# Reorganisation energy across a liquid–liquid interface

## Statement

A charge of magnitude $q$ passes between a reactant in liquid 1 and a reactant in liquid 2. The liquids meet at a sharp plane. Each reactant is a sphere of radius $a_i$ whose centre lies in liquid $i$ at a distance $d_i\ge a_i$ from the plane. The centres are a distance $R$ apart. Liquid $i$ has the optical permittivity $\varepsilon_i^{\rm op}$ and the static permittivity $\varepsilon_i^{\rm s}$. For any function $f$ of the two permittivities write

$$\mathcal D[f]=f(\varepsilon_1^{\rm op},\varepsilon_2^{\rm op})-f(\varepsilon_1^{\rm s},\varepsilon_2^{\rm s}).$$

In Gaussian units the outer (solvent) reorganisation energy is

$$\boxed{\begin{aligned}\frac{\lambda_o}{q^2}={}&\frac{1}{2a_1}\mathcal D\!\left[\frac1{\varepsilon_1}\right]+\frac{1}{2a_2}\mathcal D\!\left[\frac1{\varepsilon_2}\right]\\&+\frac1{4d_1}\mathcal D\!\left[\frac{\varepsilon_1-\varepsilon_2}{\varepsilon_1(\varepsilon_1+\varepsilon_2)}\right]+\frac1{4d_2}\mathcal D\!\left[\frac{\varepsilon_2-\varepsilon_1}{\varepsilon_2(\varepsilon_1+\varepsilon_2)}\right]-\frac2R\,\mathcal D\!\left[\frac1{\varepsilon_1+\varepsilon_2}\right]\end{aligned}}$$

In SI units $q^2$ is replaced by $q^2/(4\pi\varepsilon_0)$, with relative permittivities throughout.

An equivalent form is

$$\begin{aligned}\frac{\lambda_o}{q^2}={}&\left(\frac1{2a_1}-\frac1{4d_1}\right)\mathcal D\!\left[\frac1{\varepsilon_1}\right]+\left(\frac1{2a_2}-\frac1{4d_2}\right)\mathcal D\!\left[\frac1{\varepsilon_2}\right]\\&+\left(\frac1{4d_1}+\frac1{4d_2}-\frac1R\right)\mathcal D\!\left[\frac2{\varepsilon_1+\varepsilon_2}\right].\end{aligned}$$

## Premises

1. **Media.** Each liquid fills a half-space and responds by polarization alone. The response is linear, local, isotropic and uniform within the half-space, with $\varepsilon_i^{\rm s}>\varepsilon_i^{\rm op}>1$.
2. **Two polarizations.** The electronic polarization $\mathbf p$ takes its equilibrium value for every charge distribution and every slow polarization $\mathbf P$. The slow polarization can be out of equilibrium. The two are coupled through the macroscopic electric field alone.
3. **Reactants.** The charge of each reactant is spread uniformly over its spherical surface. The interior of the sphere is assigned the permittivities of the surrounding liquid.
4. **Transfer.** The positions and radii are the same before and after the transfer. One sphere gains the charge that the other loses. Any other charge is the same in both states.

The initial and final charge densities are $\rho_A$ and $\rho_B$, and $\Delta\rho=\rho_B-\rho_A$. The reorganisation energy is the free energy needed, in the final charge state, to bring the slow polarization from its final equilibrium to its initial equilibrium.

## Proof

### Step 1. Free energy of the polarized media

Let $\chi_e$ and $\chi_n$ be the electronic and slow susceptibilities, which are constant within each liquid:

$$\varepsilon^{\rm op}=1+4\pi\chi_e,\qquad \varepsilon^{\rm s}=1+4\pi(\chi_e+\chi_n).$$

By premise 1 both are positive. By premises 1 and 2 the free energy is the Coulomb energy of all charges plus the local cost of creating each polarization:

$$F[\mathbf p,\mathbf P;\rho]=\frac12\iint\frac{\rho_t(\mathbf r)\rho_t(\mathbf r')}{|\mathbf r-\mathbf r'|}\,dV\,dV'+\int\left(\frac{p^2}{2\chi_e}+\frac{P^2}{2\chi_n}\right)dV,$$

with $\rho_t=\rho-\nabla\cdot(\mathbf p+\mathbf P)$. The divergence includes the surface charge at the interface. Let $\phi$ be the potential of $\rho_t$ and $\mathbf E=-\nabla\phi$.

Vary $\mathbf p$ at fixed $\mathbf P$ and $\rho$. The Coulomb energy changes by $-\int\phi\,\nabla\cdot\delta\mathbf p\,dV=-\int\mathbf E\cdot\delta\mathbf p\,dV$, after integration by parts. Stationarity therefore requires $\mathbf p=\chi_e\mathbf E$. This point is a minimum, because the Coulomb energy equals $\int E^2\,dV/8\pi\ge0$ and the local terms are positive, so $F$ is convex.

Insert $\mathbf p=\chi_e\mathbf E$ into Gauss's law $\nabla\cdot\mathbf E=4\pi\rho_t$:

$$\nabla\cdot(\varepsilon^{\rm op}\mathbf E)=4\pi(\rho-\nabla\cdot\mathbf P).$$

The field is thus that of the source $\sigma=\rho-\nabla\cdot\mathbf P$ in media with the optical permittivities. In the energy, the part $-\tfrac12\int\phi\,\nabla\cdot\mathbf p\,dV=-\tfrac12\int\mathbf p\cdot\mathbf E\,dV$ cancels $\int p^2/(2\chi_e)\,dV$. What remains is

$$G[\mathbf P;\rho]=W_{\rm op}[\rho-\nabla\cdot\mathbf P]+\int\frac{P^2}{2\chi_n}\,dV,\qquad W_{\rm op}[\sigma]=\frac12\int\sigma\,\phi_{\rm op}[\sigma]\,dV,$$

where $\phi_{\rm op}[\sigma]$ is the potential of $\sigma$ in the optical media.

Now minimise over $\mathbf P$ as well. The same variation gives $\mathbf P=\chi_n\mathbf E$, so that $\nabla\cdot(\varepsilon^{\rm s}\mathbf E)=4\pi\rho$. The same cancellation, applied to both polarizations, gives the minimum value

$$W_{\rm s}[\rho]=\frac12\int\rho\,\phi_{\rm s}[\rho]\,dV,$$

with the static permittivities. Call the minimising slow polarization $\mathbf P_\rho$. It is linear in $\rho$, because the field equation is linear.

### Step 2. Reorganisation energy as a difference of two electrostatic energies

$G$ is a homogeneous quadratic function of $\mathbf P$ and $\rho$ together. Expanded about its minimum in $\mathbf P$, it has no linear term:

$$G[\mathbf P;\rho]=W_{\rm s}[\rho]+Q[\mathbf P-\mathbf P_\rho],\qquad Q[\mathbf P]=G[\mathbf P;0].$$

The quadratic form $Q$ does not depend on $\rho$ and is positive for $\mathbf P\ne0$. Setting $\mathbf P=0$, where $G=W_{\rm op}[\rho]$, gives for every $\rho$

$$Q[\mathbf P_\rho]=W_{\rm op}[\rho]-W_{\rm s}[\rho].$$

Write $\mathbf P_A$ and $\mathbf P_B$ for the equilibrium slow polarizations of the two states. By the definition of the reorganisation energy,

$$\lambda_o=G[\mathbf P_A;\rho_B]-G[\mathbf P_B;\rho_B]=Q[\mathbf P_A-\mathbf P_B].$$

By linearity $\mathbf P_B-\mathbf P_A=\mathbf P_{\Delta\rho}$, and $Q$ is even. Hence

$$\lambda_o=W_{\rm op}[\Delta\rho]-W_{\rm s}[\Delta\rho].$$

By premise 4, $\Delta\rho$ consists of a charge $+q$ on one sphere and $-q$ on the other. It remains to find the electrostatic energy $W$ of this pair for general permittivities $\varepsilon_1,\varepsilon_2$, and to evaluate it twice.

### Step 3. A point charge near the interface

Let liquid 1 occupy $z>0$ and liquid 2 occupy $z<0$. Put a unit charge at height $d$ on the $z$ axis. Let $r_+$ be the distance from the charge and $r_-$ the distance from its mirror point at height $-d$. Try

$$\phi_1=\frac1{\varepsilon_1r_+}+\frac{\beta_1}{r_-}\quad(z>0),\qquad \phi_2=\frac{\tau}{r_+}\quad(z<0).$$

The term in $r_-$ has its singularity outside liquid 1, and the term in $r_+$ has its singularity outside liquid 2. Each expression therefore satisfies the field equation within its own half-space.

On the plane $r_+=r_-=s$, and

$$\frac{\partial}{\partial z}\frac1{r_+}=\frac d{s^3},\qquad \frac{\partial}{\partial z}\frac1{r_-}=-\frac d{s^3}.$$

Continuity of $\phi$ and of $\varepsilon\,\partial\phi/\partial z$ requires

$$\frac1{\varepsilon_1}+\beta_1=\tau,\qquad 1-\varepsilon_1\beta_1=\varepsilon_2\tau.$$

Multiply the first equation by $\varepsilon_1$ and add the second. This gives $2=(\varepsilon_1+\varepsilon_2)\tau$, so that

$$\tau=\frac2{\varepsilon_1+\varepsilon_2},\qquad \beta_1=\tau-\frac1{\varepsilon_1}=\frac{\varepsilon_1-\varepsilon_2}{\varepsilon_1(\varepsilon_1+\varepsilon_2)}.$$

The boundary conditions hold at every point of the plane and the potential vanishes at infinity. By the uniqueness theorem of electrostatics this is the solution. For a charge in liquid 2 the labels are exchanged: $\tau$ is unchanged, and $\beta_1$ becomes

$$\beta_2=\frac{\varepsilon_2-\varepsilon_1}{\varepsilon_2(\varepsilon_1+\varepsilon_2)}.$$

### Step 4. From points to charged spheres

The average of the inverse distance from a fixed point to a sphere of radius $a$, whose centre is at a distance $L\ge a$ from that point, is

$$\frac12\int_{-1}^{1}\frac{du}{\sqrt{L^2+a^2+2aLu}}=\frac{(L+a)-(L-a)}{2aL}=\frac1L.$$

This average has two uses. A uniformly charged sphere acts at outside points, and on its own surface, like a point charge at its centre. Conversely, the potential of an outside point charge, averaged over the sphere, equals its value at the centre.

Superpose the solutions of Step 3 for the surface elements of sphere 1, carrying a total charge $q_1$. Three averages are needed.

- **Direct potential on sphere 1.** Here $L=a_1$, and the potential is $q_1/(\varepsilon_1a_1)$.
- **Image potential on sphere 1.** The images form a sphere of radius $a_1$ about the mirror point of the centre. Since $d_1\ge a_1$, sphere 1 does not enter this image sphere. The two centres are $2d_1$ apart, so the average is $\beta_1q_1/(2d_1)$.
- **Transmitted potential on sphere 2.** The two spheres lie in different half-spaces and do not overlap. The average is $\tau q_1/R$. It depends on the distance between the centres, whatever the angle between their connecting line and the normal.

Sphere 2 follows by exchange of the labels.

### Step 5. Energy of the pair

With $W=\tfrac12\int\rho\phi\,dV$, each self-term carries the factor $\tfrac12$. The two cross terms are equal and together give $\tau q_1q_2/R$:

$$W=\frac{q_1^2}{2}\left(\frac1{\varepsilon_1a_1}+\frac{\beta_1}{2d_1}\right)+\frac{q_2^2}{2}\left(\frac1{\varepsilon_2a_2}+\frac{\beta_2}{2d_2}\right)+\frac{\tau q_1q_2}{R}.$$

For the transferred charge $q_1=-q_2$ and $q_1^2=q_2^2=q^2$, so

$$\frac W{q^2}=\frac1{2\varepsilon_1a_1}+\frac1{2\varepsilon_2a_2}+\frac{\beta_1}{4d_1}+\frac{\beta_2}{4d_2}-\frac{2}{(\varepsilon_1+\varepsilon_2)R}.$$

Step 2 requires the optical value minus the static value, which is $\mathcal D[W]$. Inserting $\beta_1$ and $\beta_2$ gives the boxed result. Replacing $\beta_i$ by $\tau-1/\varepsilon_i$ and collecting the coefficients of $1/\varepsilon_1$, $1/\varepsilon_2$ and $\tau$ gives the equivalent form. $\blacksquare$

## Consequences

**Sign of each group.** Since $\varepsilon_i^{\rm s}>\varepsilon_i^{\rm op}$, the three differences in the equivalent form are positive. The first two brackets are positive because $d_i\ge a_i$. For the third, $R\ge d_1+d_2$ gives

$$\frac1{4d_1}+\frac1{4d_2}-\frac1R\ \ge\ \frac{(d_1-d_2)^2}{4d_1d_2(d_1+d_2)}\ \ge\ 0.$$

No group in the equivalent form is negative, although single image terms in the boxed form can be.

**Lateral displacement.** If the centres are displaced by $\ell$ along the interface, $R^2=(d_1+d_2)^2+\ell^2$. At fixed $d_1$ and $d_2$ the reorganisation energy increases with $\ell$. It is smallest when both centres lie on a common normal.

**Mirror positions.** For $d_1=d_2=d$ and $R=2d$ the third bracket vanishes:

$$\frac{\lambda_o}{q^2}=\left(\frac1{2a_1}-\frac1{4d}\right)\mathcal D\!\left[\frac1{\varepsilon_1}\right]+\left(\frac1{2a_2}-\frac1{4d}\right)\mathcal D\!\left[\frac1{\varepsilon_2}\right].$$

Each liquid then contributes a term that contains its own permittivities alone.

**Equal liquids.** For $\varepsilon_1=\varepsilon_2=\varepsilon$ both image coefficients vanish and $\tau=1/\varepsilon$. The result becomes the two-sphere formula for one solvent:

$$\lambda_o=q^2\left(\frac1{2a_1}+\frac1{2a_2}-\frac1R\right)\mathcal D\!\left[\frac1\varepsilon\right].$$

**Conducting limit.** Let both permittivities of medium 2 tend to infinity. Then $\beta_1\to-1/\varepsilon_1$, while $1/\varepsilon_2$, $\beta_2$ and $\tau$ tend to zero. What remains is the formula for a reactant in front of an ideal conductor:

$$\lambda_o=q^2\left(\frac1{2a_1}-\frac1{4d_1}\right)\mathcal D\!\left[\frac1{\varepsilon_1}\right].$$

**Activation free energy.** Let $\Delta G$ be the free energy of the final equilibrium minus that of the initial equilibrium, at fixed positions of the reactants. Relative to the initial minimum, the two states have the free energies $Q[\mathbf P-\mathbf P_A]$ and $\Delta G+Q[\mathbf P-\mathbf P_B]$. Write $Q[\mathbf P]=\tfrac12K(\mathbf P,\mathbf P)$ with $K$ symmetric and bilinear, $\mathbf u=\mathbf P-\mathbf P_A$ and $\boldsymbol\delta=\mathbf P_B-\mathbf P_A$. Then $K(\boldsymbol\delta,\boldsymbol\delta)=2\lambda_o$, and the two free energies are equal where

$$K(\mathbf u,\boldsymbol\delta)=\Delta G+\lambda_o.$$

The Cauchy–Schwarz inequality gives, on this surface,

$$Q[\mathbf u]\ \ge\ \frac{K(\mathbf u,\boldsymbol\delta)^2}{2K(\boldsymbol\delta,\boldsymbol\delta)}=\frac{(\Delta G+\lambda_o)^2}{4\lambda_o}.$$

Equality is reached at $\mathbf u=x\boldsymbol\delta$ with $x=(\Delta G+\lambda_o)/(2\lambda_o)$. The right-hand side is therefore the lowest crossing point, and so the activation free energy due to the slow polarization.

## Numerical illustration: a model water/trifluorotoluene interface

Liquid 1 stands for water and liquid 2 for trifluorotoluene. All permittivities and lengths in the following table are assumed parameters, so the energies belong to this model.

| Quantity | Liquid 1 | Liquid 2 |
|---|---:|---:|
| optical permittivity $\varepsilon_i^{\rm op}$ | 1.8 | 2.0 |
| static permittivity $\varepsilon_i^{\rm s}$ | 80 | 9 |
| sphere radius $a_i$ / nm | 0.4 | 0.5 |
| distance from the plane $d_i$ / nm | 0.5 | 0.6 |

The centres are placed on a common normal, so $R=d_1+d_2=$ 1.10 nm. One electron is transferred, and $e^2/(4\pi\varepsilon_0)=$ 1.440 eV nm. The five terms of the boxed formula are as follows.

| Term | Contribution / eV |
|---|---:|
| $\mathcal D[1/\varepsilon_1]/(2a_1)$ | 0.977 |
| $\mathcal D[1/\varepsilon_2]/(2a_2)$ | 0.560 |
| $\mathcal D[\beta_1]/(4d_1)$ | -0.028 |
| $\mathcal D[\beta_2]/(4d_2)$ | 0.069 |
| $-\mathcal D[\tau]/R$ | -0.660 |
| $\lambda_o$, summed before rounding | 0.919 |

The two image terms have opposite signs and together add 0.041 eV. In the equivalent form the third group is 0.0055 eV, less than one hundredth of the total, because $d_1$ and $d_2$ are nearly equal and the centres lie on a common normal. For $\Delta G=0$ the activation free energy is $\lambda_o/4=$ 0.230 eV.

The reorganisation energy rises from 0.919 eV on the common normal towards 1.578 eV as the centres are displaced along the interface. The plot shows $\lambda_o$ against the lateral displacement $\ell$, with $R=\sqrt{(d_1+d_2)^2+\ell^2}$ and the permittivities, radii and distances from the plane held at their values in the table. The horizontal line is the limit of large $\ell$, where the term $-\mathcal D[\tau]/R$ vanishes and the other four terms remain.

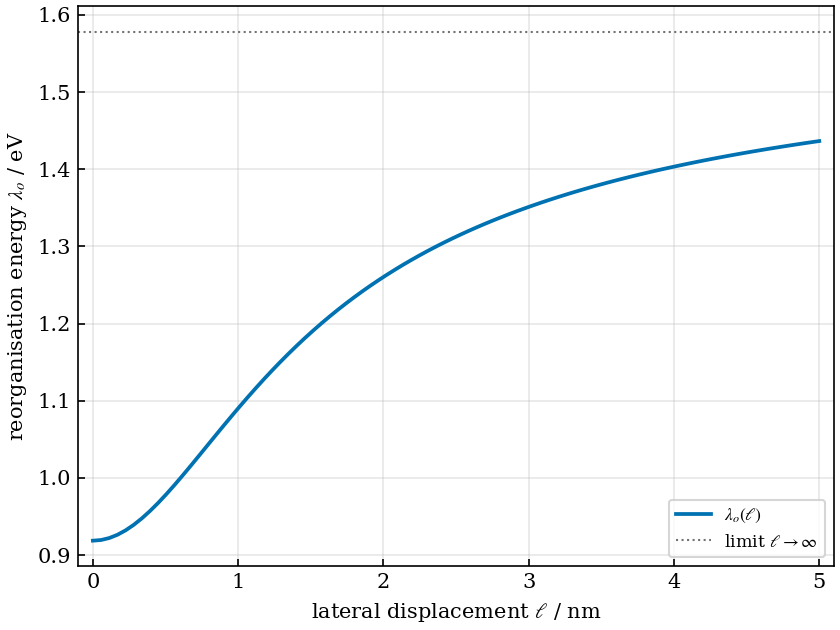

